# Spin-density-wave instability of jellium for any Fock fraction

## Functional and conventions

I take jellium at zero temperature in Hartree atomic units, with $k_F=(9\pi/4)^{1/3}/r_s$. The generalised Kohn-Sham (GKS) energy contains the kinetic and Hartree energies, a fraction $0<a\le1$ of Fock exchange, and a local term depending on the density and the magnitude of the magnetisation. I measure momenta in $k_F$, orbital energies in $k_F^2=2E_F$ and energy per volume in $k_F^5/(2\pi)^3$. The kernel $4\pi a/|\mathbf k-\mathbf k'|^2$, with its measure, becomes

$$K=\frac{\lambda}{2\pi|\mathbf p-\mathbf p'|^2},\qquad \lambda=\frac{a}{\pi k_F}.$$

The screened kernel $K_\kappa$ has $|\mathbf p-\mathbf p'|^2+\kappa^2$ in place of $|\mathbf p-\mathbf p'|^2$. Integrating $K$ over the Fermi sphere gives the paramagnetic orbital energies, up to a constant:

$$e(q)=\frac{q^2}{2}-\lambda F(q),\qquad F(q)=1+\frac{1-q^2}{2q}\ln\left|\frac{1+q}{1-q}\right|.$$

I couple the plane waves $|\mathbf p+Q\hat z/2,\uparrow\rangle$ and $|\mathbf p-Q\hat z/2,\downarrow\rangle$ through a real $2\times2$ density matrix $P(\mathbf p)$ with off-diagonal element $u$. The density stays uniform, so the Hartree energy cancels against the background. The magnetisation is a spiral of amplitude $2\int u$. With $T$ the kinetic matrix, integrals over $d^3p$, and primes marking functions of $\mathbf p'$,

$$\mathcal E=\int\mathrm{tr}(TP)-\frac12\iint K\,\mathrm{tr}(PP')+\mathcal E_{\rm loc}.\tag{1}$$

I assume that $\mathcal E_{\rm loc}$ is smooth at zero magnetisation and changes by $-\gamma(\int u)^2$ to second order.

Let $\mathbf p=(\boldsymbol\rho,z)$, and let $D(\mathbf p)\ge0$ be the difference between the two paramagnetic energies of a pair. For either kernel the Fock self-energy rises with $q$, because the convolution of two radially decreasing functions decreases radially. Hence $D\ge Q|z|$.

Unless stated otherwise $Q=2$, which is $2k_F$. The Fermi spheres are then the two balls $\rho^2+z^2<2|z|$, touching at the origin. A pair holds one electron inside them and none outside.

## Route 1: a determinant of lower energy

### Energy of a rotation

I rotate each occupied orbital towards its empty partner by an angle $0\le\theta\le\pi/4$, even in $z$. With $u=\sin\theta\cos\theta$ and $s=\sin^2\theta$, equation (1) gives

$$\delta\mathcal E=\int Ds-\iint K\,[uu'+\mathrm{sgn}(zz')\,ss']+\delta\mathcal E_{\rm loc}.$$

The kernel is positive definite, since its Fourier transform is positive, so dropping the $ss'$ term gives an upper bound. Also $s=u^2+s^2$ and $s\le2u^2$. Therefore

$$\delta\mathcal E\le\int D\,(u^2+4u^4)-\iint Kuu'+\delta\mathcal E_{\rm loc}.\tag{2}$$

I confine $u$ to the two cylinders $\rho<R$, $R^2<|z|<R$, with $R=e^{-L}$ and $L\ge1$. They lie inside the balls. On them I choose

$$u=\frac{R^2}{2|z|}\,\varphi(t),\qquad \varphi=\sin\frac{\pi t}{2L},\qquad t=\ln\frac{R}{|z|}\in[0,L],$$

which respects $u\le1/2$.

### The cost

For $0<q\le2$,

$$\frac1q\ln\left|\frac{1+q}{1-q}\right|+\ln|1-q^2|\le2.$$

For $q<1$ the left side equals $2-\sum_{n\ge1}q^{2n}/[n(2n+1)]$. For $1<q\le2$ it is at most $(1+1/q)\ln(1+q)\le\frac32\ln3$. Thus $|F-1|\le\frac x2(2-\ln x)$ with $x=|1-q^2|$. The two values of $x$ in a pair add up to $4|z|$, and concavity gives

$$D\le2|z|\,[1+\lambda(2-\ln2|z|)]\le2|z|\,w(t),\qquad w=1+\lambda(2+L+t).$$

This bound includes the logarithmic Fock velocity. Since $4u^2\le e^{2(t-L)}$,

$$\int D\,(u^2+4u^4)\le\pi R^6\left[\int_0^Lw\varphi^2dt+\frac{w(L)}2\right].$$

### The gain

Two cross-sections a distance $h$ apart contribute

$$J(h)=\iint\frac{d^2\rho\,d^2\rho'}{|\boldsymbol\rho-\boldsymbol\rho'|^2+h^2}.$$

Restricting $\boldsymbol\rho'$ to the disc of radius $R-\rho$ about $\boldsymbol\rho$ bounds the inner integral below by $2\pi\ln[(R-\rho)/h]$. The outer integral then gives $J\ge\pi^2R^2[\ln(R^2/h^2)-3]$. For positive $z,z'$ I add the contributions of the same and the opposite cylinder and use $|z^2-z'^2|\le\max(z,z')^2$:

$$J(|z-z'|)+J(z+z')\ge\pi^2R^2\,[4\min(t,t')-6].$$

Consequently

$$\iint Kuu'\ge\pi R^6\lambda\int_0^L\!\!\int_0^L\left[\min(t,t')-\tfrac32\right]\varphi(t)\varphi(t')\,dt\,dt'.$$

### The balance

The integrals I need are $\int\varphi=2L/\pi$, $\int\varphi^2=L/2$, $\int t\varphi^2=L^2(1/4+1/\pi^2)$ and $\iint\min(t,t')\varphi(t)\varphi(t')=2L^3/\pi^2$. The local term is $O(R^8L^2)$, because $\int u\,d^3p=2R^4L$. Inequality (2) becomes

$$\delta\mathcal E\le\frac{\pi R^6L}{2}\left[B(L)+O(Le^{-2L})\right],$$

$$B=1+\frac1L+\lambda\left[4+\frac2L+\left(\frac32+\frac{14}{\pi^2}\right)L-\frac{4L^2}{\pi^2}\right].\tag{3}$$

The gain grows as $L^2$ and the cost as $L$. **For every $a>0$ and every $r_s$, a large enough $L$ lowers the energy**, whatever the sign of $\gamma$. The quadratic part of (2) is then negative too, so the paramagnet is unstable to infinitesimal rotations.

The ratio $B/L^2$ decreases monotonically, so $B$ has a single zero $L_*$. Expansion at small $\lambda$ gives

$$L_*=\frac{\pi}{2\sqrt\lambda}+\frac94+\frac{3\pi^2}{16}+O(\sqrt\lambda).$$

The off-diagonal Fock field of this determinant at the origin is

$$\Delta=\int Ku=\frac{\lambda R^2}{2}\int_0^L\varphi\,\ln(1+e^{2t})\,dt\simeq\frac{4\lambda L^2}{\pi^2}\,e^{-2L}$$

at large $L$. The two bands there are split by $2\Delta$. Taking $L=L_*+1$, where the energy is lowered, I obtain for $\lambda\to0$

$$\ln\Delta=-\frac{\pi}{\sqrt\lambda}+O(1).\tag{4}$$

### Screening

Now I allow any $Q$ and any small $u$ on the singly occupied pairs, and take $\gamma\ge0$. The bound $K_\kappa\le\lambda/(2\pi\kappa^2)$ and the Cauchy-Schwarz inequality give

$$\iint K_\kappa uu'+\gamma\left(\int u\right)^2\le\left(\frac{\lambda}{2\pi\kappa^2}+\gamma\right)\int\frac1D\int Du^2.$$

Over these pairs, $\int1/D$ is at most the Lindhard integral $\int1/(Q|z|)=2\pi F(Q/2)$. The second-order energy is therefore positive if

$$\left(\frac{\lambda}{\kappa^2}+2\pi\gamma\right)F(Q/2)<1.\tag{5}$$

Since $F\le2$, a local term with $4\pi\gamma<1$ at $a=0$, continuous in $a$, leaves a finite interval of $a$ stable against all these spirals. Conversely, the energy of my trial determinant is continuous as $\kappa\to0$, so any given $a>0$ remains unstable at small enough $\kappa$. For such $\kappa$ the threshold lies above zero and below that $a$.

## Route 2: the self-consistent gap equation

### The equation

Here I set $\gamma=0$ and study the GKS equations in the leading-logarithm limit: $\lambda\to0$ with $\lambda\ln^2(1/\Delta)$ fixed. I freeze the diagonal self-energy and the chemical potential at their paramagnetic values. The Fock term in $e(q)$ changes the slope by a relative amount $O(\lambda\ln(1/\Delta))$, which vanishes in this limit. Measured from the Fermi level, the Hamiltonian of a pair is then

$$H=\frac{p^2}{2}+z\,\sigma_z-\Delta(\mathbf p)\,\sigma_x,$$

with Pauli matrices $\sigma_x,\sigma_z$. Its eigenvalues are $p^2/2\pm E$, where $E=\sqrt{z^2+\Delta^2}$. The upper band is empty. The lower band is filled where $E>p^2/2$, and there $u=\Delta/2E$. Self-consistency requires

$$\Delta(\mathbf p)=\frac{\lambda}{2\pi}\int_{E'>p'^2/2}\frac{d^3p'}{|\mathbf p-\mathbf p'|^2}\,\frac{\Delta(\mathbf p')}{2E'}.\tag{6}$$

### The two logarithms

I seek a positive solution, even in $z$, that varies slowly with $\ln\rho$ and $\ln|z|$. Inside logarithms I replace each sum by its largest term and $\Delta$ by a single scale $\Delta_0$.

Fix $\rho\ll1$ and $|z|<\rho$, and now define $t=\ln(\rho/|z|)$. The transverse integral has three regions.

- The region $\rho'\ll\rho$ has relative area $\rho'^2/\rho^2$ and gives no logarithm.
- The region $|\boldsymbol\rho'-\boldsymbol\rho|\lesssim\rho$ gives $\pi\ln[\rho^2/\max(z^2,z'^2)]=2\pi\min(t,t')$.
- The region $\rho'\gg\rho$ involves the gap at larger radii and acts as a source $S(\rho)\ge0$, independent of $t$.

The second logarithm comes from $dz'/2E'\simeq dz'/2|z'|$, whose two signs of $z'$ add up to $dt'$. It is cut off at $|z'|\sim\rho^2$ by the occupation, or at $|z'|\sim\Delta_0$ by the gap. Equation (6) reduces to

$$\Delta(t)=S+\lambda\int_0^\ell\min(t,t')\,\Delta(t')\,dt',\qquad \ell(\rho)=\ln\frac{\rho}{\max(\rho^2,\Delta_0)}.\tag{7}$$

### The gap scale

Differentiating twice gives $d^2\Delta/dt^2=-\lambda\Delta$, with $\Delta(0)=S$ and zero slope at $t=\ell$. Hence

$$\Delta(t)=A\cos[\sqrt\lambda\,(\ell-t)],\qquad A\cos(\sqrt\lambda\,\ell)=S.$$

If $\sqrt\lambda\,\ell<\pi/2$ at every radius, each amplitude is proportional to its source. Working inwards from the largest radius, which has no source, I then find $\Delta=0$ throughout. If $\sqrt\lambda\,\ell>\pi/2$ at some radius, the solution changes sign there. A positive gap thus requires $\sqrt\lambda\,\max_\rho\ell=\pi/2$.

The maximum lies at $\rho^2=\Delta_0$ and equals $\frac12\ln(1/\Delta_0)$. So $\Delta_0=e^{-\pi/\sqrt\lambda}$, in agreement with (4). With units restored, such a gap obeys, to leading order in the exponent,

$$\boxed{E_{\rm gap}\sim E_F\exp\left(-\frac{c}{\sqrt{a\,r_s}}\right),\qquad c=\pi^{3/2}\left(\frac{9\pi}{4}\right)^{1/6}}$$

with $c$ = 7.71.

For the paramagnet, $\Delta_0\to0$ and $\ell=\ln(1/\rho)$ is unbounded. The largest eigenvalue of the integral operator in (7), $4\lambda\ell^2/\pi^2$, then exceeds one at small enough $\rho$. An infinitesimal field is amplified however small $a$ is.

### Screening

I linearise the gap equation with the screened kernel, $\Delta=\int K_\kappa\Delta'/D'$, and evaluate it where $|\Delta|$ is largest. The cross-section of a ball has area $\pi(2|z|-z^2)$ and $D\ge2|z|$, so a nonzero solution needs

$$1\le\frac{\lambda}{2\pi\kappa^2}\cdot2\int_0^2\frac{\pi(2z-z^2)}{2z}\,dz=\frac{\lambda}{\kappa^2}.$$

Screening removes the transverse logarithm. In three dimensions the area vanishes linearly in $z$ and cancels the $1/z$, which removes the other. The resulting stability condition $\lambda<\kappa^2$ is (5) at $Q=2$, $\gamma=0$.

## Jellium at $r_s$ = 5

Here $\lambda=a\lambda_1$ with $\lambda_1=1/(\pi k_F)$ = 0.829. As the local term I take the fraction $1-a$ of local spin-density exchange, without correlation. At polarisation $\zeta=3\int u/(4\pi)$ it is

$$\mathcal E_{\rm loc}=-\pi(1-a)\lambda_1\left[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\right].$$

This gives $4\pi\gamma=(1-a)\lambda_1$. By convexity $\delta\mathcal E_{\rm loc}\le0$, so every $L>L_*$ lowers the energy.

| $a$ | $\lambda$ | Leading exponent $\pi/\sqrt\lambda$ | $2L_*$ from (3) |
|---|---|---|---|
| 0.1 | 0.0829 | 10.9 | 22.1 |
| 0.25 | 0.207 | 6.90 | 19.3 |
| 1 | 0.829 | 3.45 | 17.5 |

The last column exceeds the leading exponent in each row. It marks where my upper bound proves a gain, whereas the third column is the small-$\lambda$ formula evaluated at this density.

As $L$ grows, the Fock fraction at which $B$ vanishes, plotted at $r_s$ = 5, falls towards zero as $1/L^2$, and everywhere above this curve my trial determinant lowers the energy. The leading small-$\lambda$ term approaches the curve only at very small $a$. Adding the constant $9/4+3\pi^2/16$ to $L_*$ closes much of the distance, though a visible difference remains at $a=1/4$.

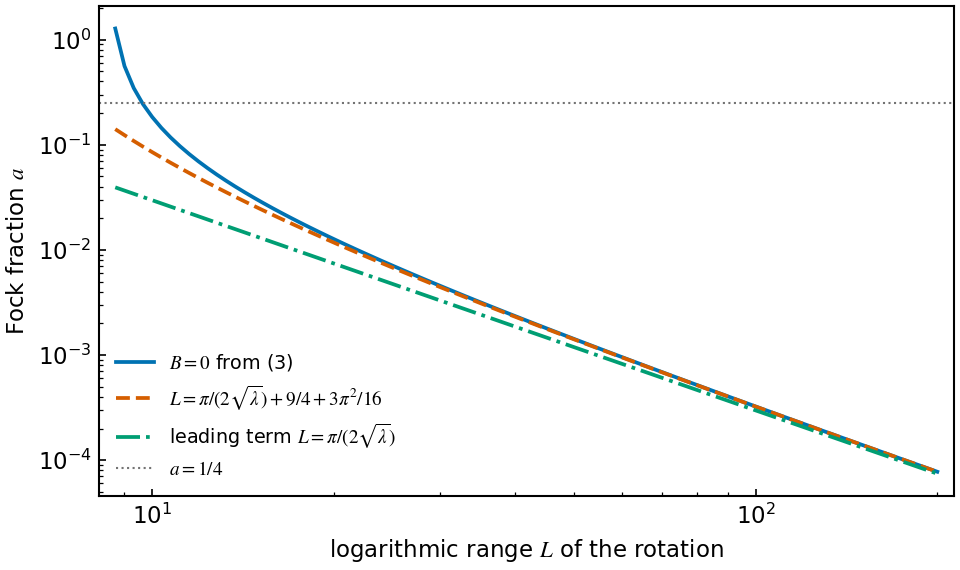

For the screened model I keep the same local term and assume $\kappa$ = 0.5. Condition (5) then guarantees stability at $Q=2$ for $a$ below 0.202, and at every $Q$ for $a$ below 0.0294.

## What each route assumes

**Both routes** use the functional (1), a spherical Fermi surface in three dimensions, zero temperature, and an infinite system, so that momenta arbitrarily close to the touching point exist. Their screened conditions are sufficient for local stability at the $Q$ they treat (in Route 2, $Q=2$ with $\gamma=0$), and so bound the threshold at that $Q$ from below.

**Route 1** uses the variational principle and a local term smooth in the magnetisation. Its proof of instability needs neither small $\lambda$ nor self-consistency, and it keeps the Fock dispersion. Small $\lambda$ enters in (4), which describes the field of a trial determinant of lower energy, without showing that this determinant is the minimum. Its screened bound takes $\gamma\ge0$ and covers every $Q$.

**Route 2** assumes $Q=2$, $\gamma=0$, a frozen diagonal self-energy and chemical potential, and a positive gap varying slowly on logarithmic scales, with one infrared cutoff. Its unscreened part takes the leading-logarithm limit. Within these premises it gives a necessary condition on the gap scale, which fixes $c$ and leaves the factor in front of the exponential undetermined.